# Slope of a univariant gas–solid line

When pure condensed phases exchange $n$ moles of a single ideal gas X, at fixed total pressure or with zero condensed volume change, the equilibrium pressure $p_X$ obeys

$$\frac{d\ln p_X}{d(1/T)}=-\frac{\Delta H}{nR},$$

where $\Delta H$ is the enthalpy of the reaction that releases the $n$ moles of X. At a transition of a condensed phase with latent heat, the slope jumps while $p_X$ stays continuous.

For palladium oxide and palladium under oxygen, both solids being treated as pure phases, the reaction is

$$2\,\mathrm{PdO(s)}\rightarrow 2\,\mathrm{Pd(s)}+\mathrm{O_2(g)},\qquad n=1,$$

so under either of these conditions the slope of $\ln p_{\mathrm{O_2}}$ against $1/T$ is $-\Delta H/R$, with $\Delta H$ counted per mole of O₂.

## Conventions

The reaction is written in the direction that releases gas. Condensed phase $i$ has the coefficient $\nu_i$, positive for a product and negative for a reactant. For PdO, $\nu=-2$; for Pd, $\nu=+2$. Differences marked $\Delta$ are products minus reactants for one mole of reaction as written. A subscript c restricts the sum to condensed phases:

$$\Delta V_c=\sum_i\nu_iV_i .$$

The symbol $\ln p_X$ means $\ln(p_X/p^\circ)$, with the standard pressure $p^\circ$ = 100 kPa. Chemical potentials $\mu$, enthalpies $H_i$, entropies $S_i$ and volumes $V_i$ are molar.

Multiplying the reaction by a factor multiplies $\Delta H$ and $n$ alike, so the slope does not depend on how the reaction is scaled. Written for one PdO, the reaction has $n=1/2$ and half the enthalpy.

The line is univariant by the phase rule. Two components (Pd and O) in three phases (oxide, metal, gas) leave $2-3+2=1$ degree of freedom. Adding an inert gas adds one component and hence one degree of freedom, which a fixed total pressure removes again.

## Route 1: chemical potentials at fixed total pressure

**Equilibrium condition.** Let the solids and the gas stand under a fixed total pressure $P$. An inert gas supplies the part of $P$ that X does not. If the reaction advances by $d\xi$ at constant $T$ and $P$, the Gibbs energy changes by

$$dG=\Big(\sum_i\nu_i\mu_i(T,P)+n\mu_X\Big)d\xi .$$

At equilibrium $G$ is a minimum, so the bracket vanishes. In an ideal gas mixture

$$\mu_X=\mu_X^\circ(T)+RT\ln\frac{p_X}{p^\circ}.$$

Define

$$\Delta G^\circ(T)=\sum_i\nu_i\mu_i(T,P)+n\mu_X^\circ(T).$$

The equilibrium condition becomes

$$n\ln\frac{p_X}{p^\circ}=-\frac{\Delta G^\circ}{RT}. \tag{1}$$

The condensed phases contribute no logarithm, because each is pure. Their chemical potentials depend on $T$ alone once $P$ is fixed.

**Temperature derivative.** For each substance at constant pressure, $(\partial\mu/\partial T)_P=-S$ and $\mu=H-TS$. Since $dT/d(1/T)=-T^2$,

$$\frac{d(\mu/T)}{d(1/T)}=\mu+\frac1T(-S)(-T^2)=\mu+TS=H .$$

This is the Gibbs–Helmholtz relation. Applied to every term of $\Delta G^\circ$, it gives

$$\frac{d(\Delta G^\circ/T)}{d(1/T)}=\sum_i\nu_iH_i+nH_X^\circ .$$

The enthalpy of an ideal gas does not depend on pressure, so $H_X^\circ=H_X$ and the right-hand side is $\Delta H$. Differentiating (1) yields

$$\frac{d\ln p_X}{d(1/T)}=-\frac{\Delta H(T)}{nR}. \tag{2}$$

No constancy of $\Delta H$ has been used. If $\Delta H$ varies with temperature, (2) gives the local tangent. With $\Delta C_p=d\Delta H/dT$, a second differentiation gives the curvature

$$\frac{d^2\ln p_X}{d(1/T)^2}=\frac{T^2\Delta C_p}{nR}.$$

**Condensed-phase transition.** Let phase $j$ change from form α to form β on heating through $T_t$, at the same fixed $P$. At $T_t$ the two forms have equal chemical potentials. The sum $\Delta G^\circ(T_t)$ therefore has one value, whichever form is inserted, and by (1) so does $p_X$.

The enthalpies differ by the latent heat $\Delta_{tr}H=H_\beta-H_\alpha$, and thus

$$\Delta H_\beta=\Delta H_\alpha+\nu_j\Delta_{tr}H .$$

The jump in slope on passing to higher temperature is

$$\left.\frac{d\ln p_X}{d(1/T)}\right|_\beta-\left.\frac{d\ln p_X}{d(1/T)}\right|_\alpha=-\frac{\nu_j\Delta_{tr}H}{nR}. \tag{3}$$

Form β is stable above $T_t$, so $\mu_\beta-\mu_\alpha$ passes from positive to negative on heating. A transition with latent heat consequently has $\Delta_{tr}H>0$. The slope becomes more negative if the product transforms, and less negative if the reactant transforms.

## Route 2: a reversible heat engine

This route uses heat and work in a closed cylinder. It needs neither a chemical potential nor an equilibrium constant.

**The cycle.** A cylinder with a frictionless piston holds the condensed phases and pure gas X. All phases share the pressure $p$ of the gas. As long as they coexist, $p$ is a function of $T$ alone. Take the contents through four reversible steps:

1. At $T+\delta T$ and $p+\delta p$, expand until $n$ moles of X have been released.
2. Expand adiabatically until the temperature is $T$ and the pressure is $p$.
3. At $T$ and $p$, compress while the solids take up X.
4. Compress adiabatically back to the starting state.

Enough of every phase is present for coexistence to persist throughout.

**The heat.** Step 1 runs at constant pressure, so the heat absorbed is

$$Q_h=\Delta U+(p+\delta p)\Delta V=\Delta H(T+\delta T).$$

**The work.** In the pressure–volume plane, steps 1 and 3 are horizontal lines. The net work is the enclosed area. If $w(p')$ is the distance between the two adiabats at pressure $p'$, then

$$W=\int_p^{p+\delta p}w(p')\,dp' .$$

At the upper edge, $w$ equals the volume change $\Delta V$ of step 1. As the height of the cycle shrinks, $W/\delta p$ tends to $\Delta V(T)$.

**The second law.** Let $Q_c$ be the heat absorbed in step 3, with its sign. A reversible cycle satisfies

$$\frac{Q_h}{T+\delta T}+\frac{Q_c}{T}=0 .$$

The first law gives $W=Q_h+Q_c$, and therefore

$$W=Q_h\frac{\delta T}{T+\delta T}.$$

Insert the heat, divide by $\delta T$ and let $\delta T\rightarrow0$:

$$\Delta V\frac{dp}{dT}=\frac{\Delta H}{T}. \tag{4}$$

**The ideal gas.** The volume change consists of the released gas and the change in condensed volume:

$$\Delta V=\frac{nRT}{p}+\Delta V_c=\frac{nRT}{p}(1+\varepsilon),\qquad \varepsilon=\frac{p\,\Delta V_c}{nRT}.$$

Since $d(1/T)=-dT/T^2$, equation (4) becomes

$$\frac{d\ln p}{d(1/T)}=-\frac{T^2}{p}\frac{dp}{dT}=-\frac{\Delta H}{nR}\,\frac1{1+\varepsilon}. \tag{5}$$

Setting the condensed volume change to zero makes $\varepsilon=0$ and gives the stated slope.

**A cycle of finite height.** The result can be put back into an engine working between $T_1$ and $T_2>T_1$. Take $\Delta H$ constant and $\Delta V_c=0$, and let $n$ moles be released at $T_2$. Between the same two adiabats, the ratio of reversible heat to temperature is the same on every isotherm. The amount released at an intermediate $T$ is therefore $nT/T_2$, and the width of the cycle is $nRT^2/(T_2p)$. With $d\ln p/dT=\Delta H/(nRT^2)$,

$$W=\int_{T_1}^{T_2}\frac{nRT^2}{T_2p}\frac{dp}{dT}\,dT=\Delta H\left(1-\frac{T_1}{T_2}\right).$$

This is the Carnot work for the absorbed heat $\Delta H$, so the slope also satisfies the second law for a finite temperature difference.

**Condensed-phase transition.** Keep the premise that condensed volume changes are zero, including that of the transition. Suppose that at $T_t$ the equilibrium pressures with forms α and β of a product were $p_\alpha$ and $p_\beta$. Run this isothermal, reversible cycle:

1. Release $n$ moles at $p_\alpha$, forming α. The system does work $nRT_t$.
2. Separate the gas and bring it from $p_\alpha$ to $p_\beta$. The work is $nRT_t\ln(p_\alpha/p_\beta)$.
3. Convert α to β at $T_t$. With no volume change, the work is zero.
4. Let β take up the gas at $p_\beta$. The work is $-nRT_t$.

The initial state is restored. By Kelvin's statement of the second law, a cycle in contact with a single heat bath cannot deliver net work. Because this cycle is reversible, its net work cannot be negative either. Hence $\ln(p_\alpha/p_\beta)=0$ and the pressure is continuous. If a reactant transforms instead, step 3 is left out and the β reactant formed in step 4 is converted back to α at the end; the same sum results.

Enthalpy is a state function, so forming β directly takes the same enthalpy as forming α and then converting it. This gives $\Delta H_\beta=\Delta H_\alpha+\nu_j\Delta_{tr}H$, and (5) with $\varepsilon=0$ reproduces the jump (3).

## What each route assumes

Both routes assume reversible equilibrium, condensed phases of fixed composition, and an ideal gas. Both leave out surface energy and nonhydrostatic stress. They differ as follows.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Gas phase | Ideal mixture of X with an inert gas | Pure X |
| Pressure on the solids | Total pressure $P$, held fixed | Equilibrium pressure $p$, varying with $T$ |
| Inert gas | Neither reacts nor dissolves in the solids | Absent |
| Thermodynamic basis | Minimum of $G$; Gibbs–Helmholtz relation | First law; second law for reversible cycles |
| Condensed volume change | May be nonzero | Set to zero in the last step |
| Enthalpy of the solids | Taken at $P$ | Taken at $p$ |

One differential condition connects the two cases. Differentiating the equilibrium condition with separate pressures on solids and gas gives

$$-\Delta S\,dT+\Delta V_c\,dP+nRT\,d\ln p_X=0,\qquad \Delta S=\frac{\Delta H}{T}.$$

Here $\Delta S$ is taken at the actual equilibrium pressure of X. With $dP=0$, the condition gives (2). With $P=p_X=p$, it gives (4). The factor $1/(1+\varepsilon)$ thus comes from the changing pressure on the solids.

## A model oxide with a kink

Consider a model metal M and its oxide MO, with the same stoichiometry as the palladium pair:

$$2\,\mathrm{MO(s)}\rightarrow2\,\mathrm{M(s)}+\mathrm{O_2(g)} .$$

The results in this section belong to the model. The total pressure on the solids is fixed at $p^\circ$. With metal form α, the assumed reaction enthalpy is 220 kJ/mol and the assumed standard reaction entropy is 200 J/(mol K), both per mole of O₂ and constant in temperature. The metal changes from α to β at an assumed 1000 K, with an assumed latent heat of 10 kJ per mole of M.

Two moles of M are formed, so above the transition

$$\Delta H_\beta=\Delta H_\alpha+2\Delta_{tr}H,\qquad \Delta S^\circ_\beta=\Delta S^\circ_\alpha+\frac{2\Delta_{tr}H}{T_t}.$$

The enthalpy with form β is 240 kJ/mol. On each branch, (1) reads

$$\ln\frac{p_{\mathrm{O_2}}}{p^\circ}=\frac{\Delta S^\circ}{R}-\frac{\Delta H}{RT}.$$

| $T$ (K) | Metal form | $p_{\mathrm{O_2}}$ (kPa) | Slope (K) |
|---|---|---|---|
| 900 | α | 0.477 | −2.65 × 10⁴ |
| 950 | α | 2.24 | −2.65 × 10⁴ |
| 1000 | α, lower side | 9.02 | −2.65 × 10⁴ |
| 1000 | β, upper side | 9.02 | −2.89 × 10⁴ |
| 1050 | β | 35.7 | −2.89 × 10⁴ |

The two rows at the transition have equal pressures and different slopes. Extending the α line to 1050 K would give 31.8 kPa, which is below the β value. The stable metal form has the lower chemical potential, which favours release of oxygen and raises the equilibrium pressure.

The logarithm $\ln(p_{\mathrm{O_2}}/p^\circ)$ is plotted against reciprocal temperature for each metal form, with the total pressure fixed at $p^\circ$ and a latent heat of 10 kJ per mole of M. The two straight lines cross at $T_t$ = 1000 K, and the β line is the steeper one. The equilibrium pressure follows the upper line on each side of the crossing, so it is continuous there but has a kink.

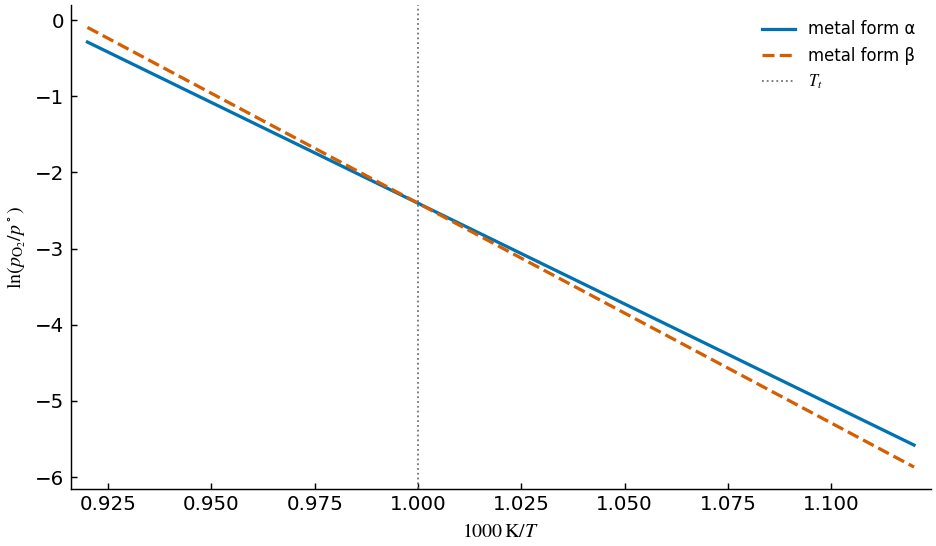

**Enthalpy from two pressures.** A straight line through two points gives

$$\Delta H_{sec}=-nR\,\frac{\ln p_2-\ln p_1}{1/T_2-1/T_1}.$$

If the interval contains $T_t$, with $T_1<T_t<T_2$ and constant enthalpies on both sides, adding the two segments gives

$$\Delta H_{sec}=f\,\Delta H_\alpha+(1-f)\Delta H_\beta,\qquad f=\frac{1/T_1-1/T_t}{1/T_1-1/T_2}.$$

Between 900 K and 1050 K the model has $f$ = 0.700 and $\Delta H_{sec}$ = 226 kJ/mol. This is the enthalpy of neither branch. The straight line gives a branch enthalpy directly if both points lie on the same branch.

**Solids under their own oxygen pressure.** On the β branch, $p_{\mathrm{O_2}}=p^\circ$ at 1091 K. Let the condensed volume change be an assumed −10 cm³ per mole of O₂, independent of temperature and pressure. At this point $\varepsilon$ = −1.10 × 10⁻⁴. By (5), the slope under pure oxygen at its equilibrium pressure is larger in magnitude than the slope at fixed total pressure, by the relative amount 1.10 × 10⁻⁴.